# Persistent walkers in diffusion Monte Carlo: margin comments

**What one step is.** Hartree atomic units are used. A walker is a point $\mathbf R$ in the space of the $d=3N$ coordinates of $N$ electrons. A real trial function $\Psi_T$ defines the drift $\mathbf v=\nabla\ln|\Psi_T|$ and the local energy $E_L=(H\Psi_T)/\Psi_T$. The fixed-node energy, which is the target at zero time step, is $E_0$. Three premises fix a step of length $\tau$.

1. A move of the whole configuration is proposed with density
$$T(\mathbf R'|\mathbf R)=(2\pi\tau)^{-d/2}\exp\left[-\frac{|\mathbf R'-\mathbf R-\tau\mathbf v(\mathbf R)|^2}{2\tau}\right].$$
2. The move is accepted or rejected as a whole. The acceptance probability is zero if $\Psi_T$ changes sign, and otherwise
$$A(\mathbf R'|\mathbf R)=\min\left[1,\frac{\Psi_T^2(\mathbf R')\,T(\mathbf R|\mathbf R')}{\Psi_T^2(\mathbf R)\,T(\mathbf R'|\mathbf R)}\right].$$
3. The walker, now at $\mathbf R''$ (equal to $\mathbf R'$ or $\mathbf R$), is replaced by $\lfloor W+u\rfloor$ independently evolving copies, where $u$ is uniform on $[0,1)$ and
$$W=\exp\left\{\tau_{\rm eff}\left[E_T-\tfrac12E_L(\mathbf R)-\tfrac12E_L(\mathbf R'')\right]\right\}.$$

The trial energy $E_T$ and the effective time step $\tau_{\rm eff}>0$ are constants shared by all walkers. The number of copies is $\lfloor W\rfloor+1$ with probability $W-\lfloor W\rfloor$ and $\lfloor W\rfloor$ otherwise, so its mean is $W$.

**Which probability $q$ is.** It is the rejection probability averaged over all proposals from one configuration:

$$q(\mathbf R)=1-\int T(\mathbf R'|\mathbf R)\,A(\mathbf R'|\mathbf R)\,d\mathbf R' .$$

We assume $0<q<1$. A rejected walker has $\mathbf R''=\mathbf R$ and still branches, with weight

$$w=\exp\{\tau_{\rm eff}[E_T-E_L(\mathbf R)]\}.$$

Its copies start the next step at the same point, so they meet the same $q$ and $w$ again.

**Where the power comes from.** Start with one walker at $\mathbf R$. Call a descendant a *resident* if every move in its ancestry was rejected, and let $Z_n$ be the number of residents after $n$ steps. A resident leaves no resident if its move is accepted, and on average $w$ residents if it is rejected. Hence the mean of $Z_{n+1}$ at given $Z_n$ is $qwZ_n$. Averaging over $Z_n$ and using $Z_0=1$ gives

$$\langle Z_n\rangle=(qw)^n. \tag{1}$$

**What the total counts.** Summing (1) counts the walker-steps spent at $\mathbf R$, the initial one included:

$$S=\sum_{n=0}^{\infty}(qw)^n=\frac{1}{1-qw},\qquad qw<1. \tag{2}$$

For $w=1$ this is the mean residence time $1/(1-q)$, in steps. At $qw=1$ the partial sums grow linearly. For $qw>1$ the terms themselves grow exponentially, and the closed form does not apply. Taking the logarithm of $qw>1$ and dividing by $\tau_{\rm eff}$ gives the condition for growth:

$$E_T-E_L(\mathbf R)>\Delta_c,\qquad \Delta_c=-\frac{\ln q}{\tau_{\rm eff}}>0. \tag{3}$$

Since $\Delta_c\to0$ as $q\to1$, any local energy below $E_T$ suffices if rejection is likely enough.

**A growing mean does not make growth certain.** The residents form a Galton–Watson branching process. For $1<w\le2$, one resident leaves 0, 1 or 2 residents with probabilities $1-q$, $q(2-w)$ and $q(w-1)$. The generating function is

$$G(s)=1-q+q(2-w)s+q(w-1)s^2 .$$

By the extinction theorem for such processes, the probability that the line dies out is the smallest root of $G(s)=s$ in $[0,1]$. Because

$$G(s)-s=(1-s)\,[\,1-q-q(w-1)s\,],$$

the roots are $1$ and $(1-q)/[q(w-1)]$. The second lies below 1 when $qw>1$. The residents therefore die out with probability one for $qw\le1$, and otherwise persist indefinitely with probability

$$P=\frac{qw-1}{q(w-1)}. \tag{4}$$

**Which $E_T$ belongs in the criterion.** Raising $E_T$ by $\delta$ multiplies every weight by $e^{\tau_{\rm eff}\delta}$. This changes the size of the expected population and leaves its composition unchanged, so (3) at arbitrary $E_T$ cannot decide a takeover. Suppose that the rest of the population, taken by itself, has the energy $E_0$, meaning that it grows per step by

$$b=\exp[\tau_{\rm eff}(E_T-E_0)].$$

The residents outgrow it when $qw>b$. Define

$$\Delta=E_0-E_L(\mathbf R),\qquad g=\frac wb=e^{\tau_{\rm eff}\Delta}.$$

The takeover criterion is then

$$\boxed{\,qg>1\quad\Longleftrightarrow\quad E_0-E_L(\mathbf R)>-\frac{\ln q}{\tau_{\rm eff}}\,} \tag{5}$$

This is (3) evaluated at $E_T=E_0$, the trial energy that holds the rest of the population steady.

**Why the bias is downward.** Define the growth energy $E_{\rm gr}$ as the least upper bound of the values of $E_T$ for which the expected population stays bounded. Population control is idealised here as the choice $E_T=E_{\rm gr}$.

A single point is reached with probability zero, so two more premises are needed: $q$ and $E_L$ are continuous at $\mathbf R$, and walkers reach every neighbourhood of $\mathbf R$ with positive probability. If $E_T>E_L(\mathbf R)+\Delta_c$, continuity gives a neighbourhood on which $qw$ exceeds a constant greater than 1. By (1), the residents there multiply without bound. All other walkers add a non-negative number to the population and cannot cancel this growth. Therefore $E_{\rm gr}\le E_L(\mathbf R)+\Delta_c$, or

$$E_{\rm gr}-E_0\le-(\Delta-\Delta_c). \tag{6}$$

When (5) holds, the right side is negative, however rarely the neighbourhood is entered.

**What "takes over" means.** To find the share of the population at $\mathbf R$, use a two-state model. One state is the trap, with local energy $E_0-\Delta$ and $\Delta>0$. The other is a bulk of uniform local energy $E_0$. A trapped walker moves to the bulk with probability $1-q$, and a bulk walker enters the trap with probability $\epsilon$, where $0<\epsilon<1$. By premise 3, either crossing carries the weight $\sqrt{wb}=b\sqrt g$. The expected numbers $x_t$ in the trap and $x_b$ in the bulk evolve as

$$\begin{pmatrix}x_t\\x_b\end{pmatrix}_{n+1}=bM\begin{pmatrix}x_t\\x_b\end{pmatrix}_{n},\qquad M=\begin{pmatrix}qg&\epsilon\sqrt g\\(1-q)\sqrt g&1-\epsilon\end{pmatrix}.$$

All entries of $M$ are positive, so by the Perron–Frobenius theorem the composition converges to the eigenvector of the largest eigenvalue. The characteristic polynomial and its larger root are

$$p(\lambda)=(\lambda-qg)(\lambda-1+\epsilon)-\epsilon(1-q)g,$$

$$\lambda_+=\frac{qg+1-\epsilon}{2}+\sqrt{\left(\frac{qg-1+\epsilon}{2}\right)^2+\epsilon(1-q)g}.$$

Since $p(1)=\epsilon(1-g)<0$, we have $\lambda_+>1$. The second row of the eigenvalue equation reads $(1-q)\sqrt g\,x_t=(\lambda_+-1+\epsilon)x_b$, so the trapped fraction is

$$f=\frac{x_t}{x_t+x_b}=\frac{\lambda_+-1+\epsilon}{\lambda_+-1+\epsilon+(1-q)\sqrt g}.$$

A steady population requires $b\lambda_+=1$, which fixes the growth energy. The mixed estimator is the population average of $E_L$. Thus

$$E_{\rm gr}=E_0-\frac{\ln\lambda_+}{\tau_{\rm eff}},\qquad E_{\rm mix}=E_0-f\Delta, \tag{7}$$

and both lie below $E_0$.

**What changes at the threshold.** Let $\epsilon$ become small after the long-run limit has been taken. For $qg<1$, solving $p(\lambda_+)=0$ to first order in $\epsilon$ gives

$$\lambda_+\simeq1+\epsilon\,\frac{g-1}{1-qg},\qquad f\simeq\frac{\epsilon\sqrt g}{1-qg}.$$

The fraction is the weighted entry rate times the total (2) at $E_T=E_0$, and both energy shifts vanish with $\epsilon$. For $qg>1$, instead, $\lambda_+\to qg$ and

$$f\to\frac{qg-1}{qg-1+(1-q)\sqrt g},\qquad E_{\rm gr}\to E_0-(\Delta-\Delta_c). \tag{8}$$

The shifts now survive as $\epsilon\to0$, and (6) becomes an equality. The fraction stays below 1 because accepted moves keep feeding the bulk. At the steady trial energy $b\to1/(qg)<1$, so the bulk cannot sustain itself and consists of descendants of walkers that left the trap. At that same trial energy $qw=qg/\lambda_+\to1$: population control stops the growth by lowering $E_T$, and this lowering is the bias.

**Where the number of electrons enters.** For a model in which $q$ can be calculated, take distinguishable electrons in separate isotropic harmonic wells, each coordinate measured from the centre of its well:

$$H=-\tfrac12\nabla^2+\tfrac12\omega^2|\mathbf R|^2,\qquad \Psi_T=e^{-a|\mathbf R|^2/2},\qquad 0<a<\omega .$$

There are no nodes, and $E_0=d\omega/2$. Differentiation gives $\mathbf v=-a\mathbf R$ and

$$E_L=\tfrac12da+\tfrac12(\omega^2-a^2)|\mathbf R|^2 .$$

The local energy is lowest at the origin, where $\Delta=d(\omega-a)/2$. For a proposal from the origin to distance $r$, the logarithm of the ratio in premise 2 is

$$-ar^2-\frac{(1-a\tau)^2r^2}{2\tau}+\frac{r^2}{2\tau}=-\frac{a^2\tau r^2}{2}.$$

This is never positive, so $A=e^{-a^2\tau r^2/2}$. Its average over the proposal factorises into $d$ Gaussian integrals, each equal to $(1+a^2\tau^2)^{-1/2}$. Hence

$$q=1-(1+a^2\tau^2)^{-d/2}. \tag{9}$$

With whole-configuration moves, the escape probability thus falls exponentially with $d$, while $\Delta$ grows linearly.

Set $\tau_{\rm eff}=\tau$. By (9), $\Delta_c$ then decreases monotonically from infinity to zero as $\tau$ grows. There is one critical step $\tau_c$ at which $\Delta_c=\Delta$, and it decreases with $d$. The instability at the origin is therefore an error of the finite time step.

In this model $T$ and $A$ are positive and continuous everywhere, so (6) applies. At $E_T=E_L(\mathbf 0)$ no weight exceeds 1, so $E_{\rm gr}\ge E_L(\mathbf 0)$. The two bounds together give

$$\Delta-\Delta_c\le E_0-E_{\rm gr}\le\Delta. \tag{10}$$

**Numbers for a 64-atom silicon cell.** With 4 explicit electrons per atom, $N$ = 256 and $d$ = 768. Represent these electrons by the harmonic model with the assumed parameters $\omega$ = 1 and $a$ = 0.99 in atomic units, and with $\tau_{\rm eff}=\tau$. The cell supplies the electron count, and the results belong to the model, not to silicon. The origin lies $\Delta$ = 3.84 hartree below $E_0$. At $E_T=E_0$, where $w=g$, two time steps give:

| $\tau$ (hartree$^{-1}$) | $q$ | $w$ | $qw$ | $\Delta_c$ (hartree) |
|---|---|---|---|---|
| 0.05 | 0.609 | 1.21 | 0.738 | 9.91 |
| 0.1 | 0.976 | 1.47 | 1.43 | 0.239 |

At the shorter step the origin is stable, and a walker placed there yields $S$ = 3.82 walker-steps on average before its residents die out. The threshold lies at $\tau_c$ = 0.0638 hartree$^{-1}$.

At the longer step the expected number of residents doubles every 1.92 steps, and by (4) a single walker at the origin founds a permanent line with probability 0.948. The two-state model with the same $q$ and $\Delta$ gives, by (8), a trapped fraction of 0.938. For the harmonic model itself, (10) places the growth energy between 3.60 and 3.84 hartree below $E_0$, a downward bias of between 1.53 and 1.63 eV per atom.

The lower bound $\Delta-\Delta_c$ in (10) turns positive at $\tau_c$ and then climbs quickly towards the upper bound $\Delta$, so at long steps the two bounds fix the bias almost exactly. Both are plotted per atom against $\tau=\tau_{\rm eff}$ for the harmonic model with $\omega$ = 1, $a$ = 0.99 and the electron counts of 16, 64 and 256 atoms; the lower bound is drawn as zero where it is negative and guarantees no downward bias. A larger cell reaches the threshold at a shorter step, but all three curves approach the same 1.63 eV per atom.

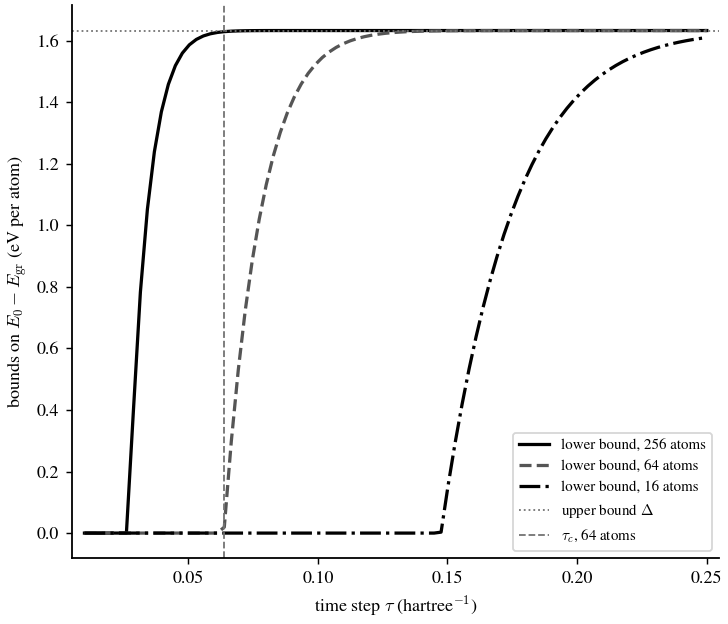

